# Two critical paths: a small chip-speed model

## Model and conventions

- A model chip on a mature node has $N$ critical paths of equal nominal delay $m$.
- Die-to-die gate length shifts all path delays on a die by the same amount $G\sim\mathcal N(0,g^2)$.
- Within-die variation adds $wZ_i$ to path $i$. The $Z_i$ are standard normal, independent of each other and of $G$.
- The slowest path sets the chip delay:

$$D_N=m+G+wM_N,\qquad M_N=\max(Z_1,\dots,Z_N).$$

- $\varphi$ and $\Phi$ are the standard normal density and distribution function; $\ln$ is the natural logarithm.

Let $\mu_N$ and $v_N$ be the mean and variance of $M_N$. Since $G$ and $M_N$ are independent, for every $N$

$$E[D_N]=m+w\mu_N,\qquad \operatorname{Var}D_N=g^2+w^2v_N .$$

The global part $G$ has zero mean, so the mean shift comes from local variation alone.

## Two paths in closed form

**Mean.** Write

$$M_2=\frac{Z_1+Z_2}{2}+\frac{|Z_1-Z_2|}{2}.$$

The first term has mean zero. $(Z_1-Z_2)/2$ is normal with variance $1/2$, so its absolute value has mean $1/\sqrt\pi$. Hence $\mu_2=1/\sqrt\pi$.

**Variance.** The squares of the maximum and the minimum add up to $Z_1^2+Z_2^2$, with mean 2. Changing the sign of both $Z_i$ turns the maximum into minus the minimum, so the two squares have equal means. Thus $E[M_2^2]=1$ and

$$E[D_2]=m+\frac{w}{\sqrt\pi},\qquad \operatorname{Var}D_2=g^2+w^2\left(1-\frac1\pi\right).$$

**Distribution.** Each path delay has variance $s^2=g^2+w^2$, and the two delays have correlation $\rho=g^2/s^2$. Either path can be the slower one, so the density of $D_2$ is twice the density of one delay at $t$, times the conditional probability that the other is below $t$, given that the first equals $t$. With $y=(t-m)/s$,

$$p_2(t)=\frac{2}{s}\,\varphi(y)\,\Phi(\lambda y),\qquad \lambda=\sqrt{\frac{1-\rho}{1+\rho}}=\frac{w}{\sqrt{2g^2+w^2}} .$$

A chip runs at clock frequency $f$ if $D_2\le 1/f$. The fraction of chips that do so is $\int_{-\infty}^{1/f}p_2(t)\,dt$.

## Numbers for two paths

Assumed parameters: $m=$ 1000 ps, $w=$ 10 ps, $g=$ 40 ps.

- Mean shift $w/\sqrt\pi$: 5.64 ps.
- Local variance: 68.2 ps²; global variance: 1600 ps².
- Standard deviation of $D_2$: 40.84 ps, against 41.23 ps for a single path.
- Fraction of chips that meet a clock period of 1050 ps: 86.1 %.

## General statement at large $N$

Define $u$ by $N[1-\Phi(u)]=1$. As $u\to\infty$, $1-\Phi(u)\sim\varphi(u)/u$, so for fixed $x$

$$N\left[1-\Phi\left(u+\frac{x}{u}\right)\right]\to e^{-x},\qquad P\big(u(M_N-u)\le x\big)\to \exp(-e^{-x}).$$

This limit is the Gumbel law, with mean $\gamma$ (Euler's constant) and variance $\pi^2/6$. For maxima of independent normal variables the moments converge as well (Pickands' theorem), hence

$$\mu_N=u+\frac{\gamma+o(1)}{u},\qquad v_N=\frac{\pi^2/6+o(1)}{u^2}.$$

The logarithm of the tail formula gives

$$\ln N=\frac{u^2}{2}+\ln\left(u\sqrt{2\pi}\right)+o(1).$$

So $u^2/(2\ln N)\to1$ and $u-\sqrt{2\ln N}\to0$. To leading order in each local term,

$$E[D_N]\approx m+w\sqrt{2\ln N},\qquad \operatorname{Var}D_N\approx g^2+\frac{\pi^2w^2}{12\ln N}.$$

## Comparison

The "model" columns use $\mu_N$ and $v_N$: closed forms for $N=2$, numerical integrals over the density $N\varphi(x)\Phi(x)^{N-1}$ for the other rows. The "leading" columns use the large-$N$ formulas.

| $N$ | mean shift, model (ps) | mean shift, leading (ps) | local variance, model (ps²) | local variance, leading (ps²) | total standard deviation, model (ps) |
|---|---|---|---|---|---|
| 2 | 5.64 | 11.8 | 68.2 | 119 | 40.84 |
| 100 | 25.1 | 30.3 | 18.4 | 17.9 | 40.23 |
| 10000 | 38.5 | 42.9 | 9.25 | 8.93 | 40.12 |
| 1000000 | 48.6 | 52.6 | 6.15 | 5.95 | 40.08 |

- Two paths already show both trends: compared with one path, the mean rises and the spread falls.
- The leading formula overstates the mean shift in every row. The ratio of model to leading shift rises from 0.479 at $N=2$ to 0.925 in the last row.
- The local variance falls from row to row, and the total standard deviation approaches $g$.

## Consequence for the speed distribution

For fixed $w$ and $g>0$, $M_N-u\to0$ in probability. Since also $u-\sqrt{2\ln N}\to0$,

$$D_N-m-w\sqrt{2\ln N}\;\to\;\mathcal N(0,g^2)\quad\text{in distribution}.$$

Local variation moves the centre of the delay distribution; die-to-die gate length sets its width. At finite $N$, the global part dominates the variance when $w^2v_N\ll g^2$.

How does the distribution of chip delays change as the number of critical paths grows? The plot shows the density of $D_N$ for $N=1$, 2, 100 and 1000000, with $m=$ 1000 ps, $w=$ 10 ps and $g=$ 40 ps held fixed. The curves move to longer delays as $N$ grows, while their width hardly changes.

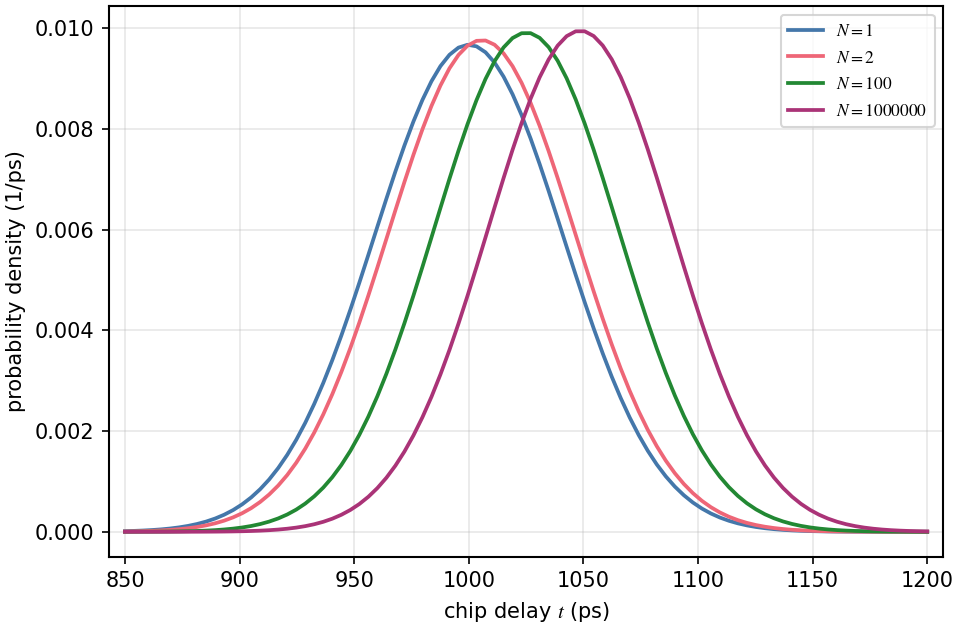

